## Two layers at fixed voltage

An undoped GaN channel (layer 1) lies above carbon-doped GaN (layer 2), between two equipotential planes. Fields $E_i$ and current density $J$ count as positive from layer 1 to layer 2. Each layer has thickness $t_i$, permittivity $\varepsilon_i$, constant conductivity $g_i>0$ and a neutral interior. Polarisation is taken as equal on both sides. Then

$$V=E_1t_1+E_2t_2,\qquad \sigma=\varepsilon_2E_2-\varepsilon_1E_1,\qquad \frac{d\sigma}{dt}=g_1E_1-g_2E_2 .$$

At $t=0$ the voltage steps from zero to a fixed $V$, with $\sigma=0$.

**Predict:** what must the two currents do in the steady state?

They must be equal, so $E_i=J/g_i$ and

$$\sigma_\infty=J\left(\frac{\varepsilon_2}{g_2}-\frac{\varepsilon_1}{g_1}\right),\qquad J=\frac{V}{t_1/g_1+t_2/g_2}.$$

The model takes $\varepsilon_1=\varepsilon_2=\varepsilon$, with relative permittivity 10.4 (GaN along c, 300 K, compiled value, Ioffe Institute). The other inputs are:

| Quantity | Layer 1 | Layer 2 |
|---|---|---|
| Thickness (assumed) | 500 nm | 2000 nm |
| Conductivity (assumed) | 10⁻⁹ S/m | 10⁻¹⁰ S/m |

For $V=$ 100 V, $\sigma_\infty/q$ is 2.52 × 10¹² cm⁻², where $q$ is the elementary charge.

## Wrong attempt: how fast does it charge?

Let $\delta$ denote a deviation from the steady state.

1. Treat layer 2 alone, with $\delta E_1=0$.
2. Then $\delta\sigma=\varepsilon_2\,\delta E_2$ and $d(\delta\sigma)/dt=-g_2\,\delta E_2$.
3. Hence $\tau_{\text{wrong}}=\varepsilon_2/g_2$, which is 0.921 s.

## The symptom

**Predict:** what charging rate should the interface have just after the step?

With $\sigma=0$ and equal permittivities, both fields equal $V/(t_1+t_2)$. The current mismatch is therefore

$$\left.\frac{d\sigma}{dt}\right|_{0}=\frac{(g_1-g_2)V}{t_1+t_2},$$

or 0.0360 A/m². The wrong exponential starts at $\sigma_\infty/\tau_{\text{wrong}}$, or 0.00439 A/m². Charge conservation is violated.

## The faulty line

Line 1 is at fault. **Predict:** if $E_2$ changes at fixed $V$, what happens to $E_1$?

The voltage condition gives $t_1\,\delta E_1+t_2\,\delta E_2=0$, so $\delta E_1=-(t_2/t_1)\,\delta E_2$.

## Mended derivation

Put this into both the charge and its rate:

$$\delta\sigma=\left(\varepsilon_2+\varepsilon_1\frac{t_2}{t_1}\right)\delta E_2,\qquad
\frac{d(\delta\sigma)}{dt}=-\left(g_2+g_1\frac{t_2}{t_1}\right)\delta E_2 .$$

Dividing the first bracket by the second gives

$$\boxed{\tau=\frac{\varepsilon_1t_2+\varepsilon_2t_1}{g_1t_2+g_2t_1}},\qquad \sigma(t)=\sigma_\infty\left(1-e^{-t/\tau}\right).$$

The initial slope $\sigma_\infty/\tau$ now equals the current mismatch.

**Predict:** can an isolated layer's time ever be right? Subtract it:

$$\tau-\frac{\varepsilon_2}{g_2}=\frac{t_2(\varepsilon_1g_2-\varepsilon_2g_1)}{g_2(g_1t_2+g_2t_1)},\qquad
\tau-\frac{\varepsilon_1}{g_1}=\frac{t_1(\varepsilon_2g_1-\varepsilon_1g_2)}{g_1(g_1t_2+g_2t_1)}.$$

Both differences vanish when $\varepsilon_1/g_1=\varepsilon_2/g_2$, and then $\sigma_\infty=0$. Whenever the interface charges, $\tau$ lies strictly between the two isolated times.

Conductivity $g_2$ is varied in the plot of $\tau$ and the two isolated times, with $g_1=$ 10⁻⁹ S/m, thicknesses of 500 nm and 2000 nm, and relative permittivity 10.4 in both layers held fixed. The three curves meet at $g_2=g_1$, and on either side $\tau$ runs between the other two. Towards small $g_2$ it levels off, while the time of layer 2 alone keeps growing.

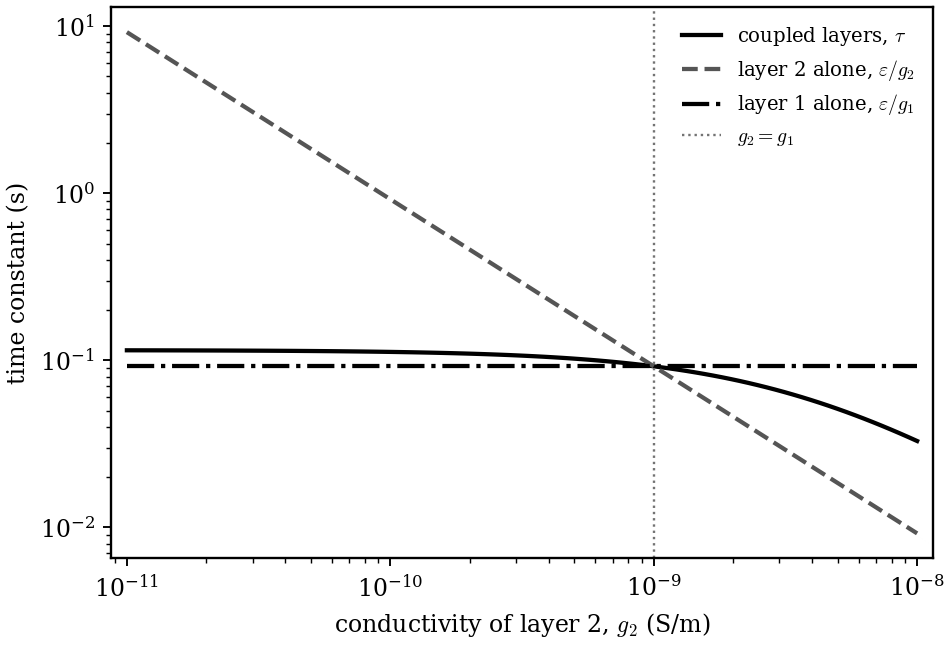

## Size of the error

| | Wrong | Mended |
|---|---|---|
| Charging time | 0.921 s | 0.112 s |
| Fraction of $\sigma_\infty$ after 0.2 s | 19.5% | 83.2% |

In this model buffer, the slip overestimates the charging time by a factor of 8.20.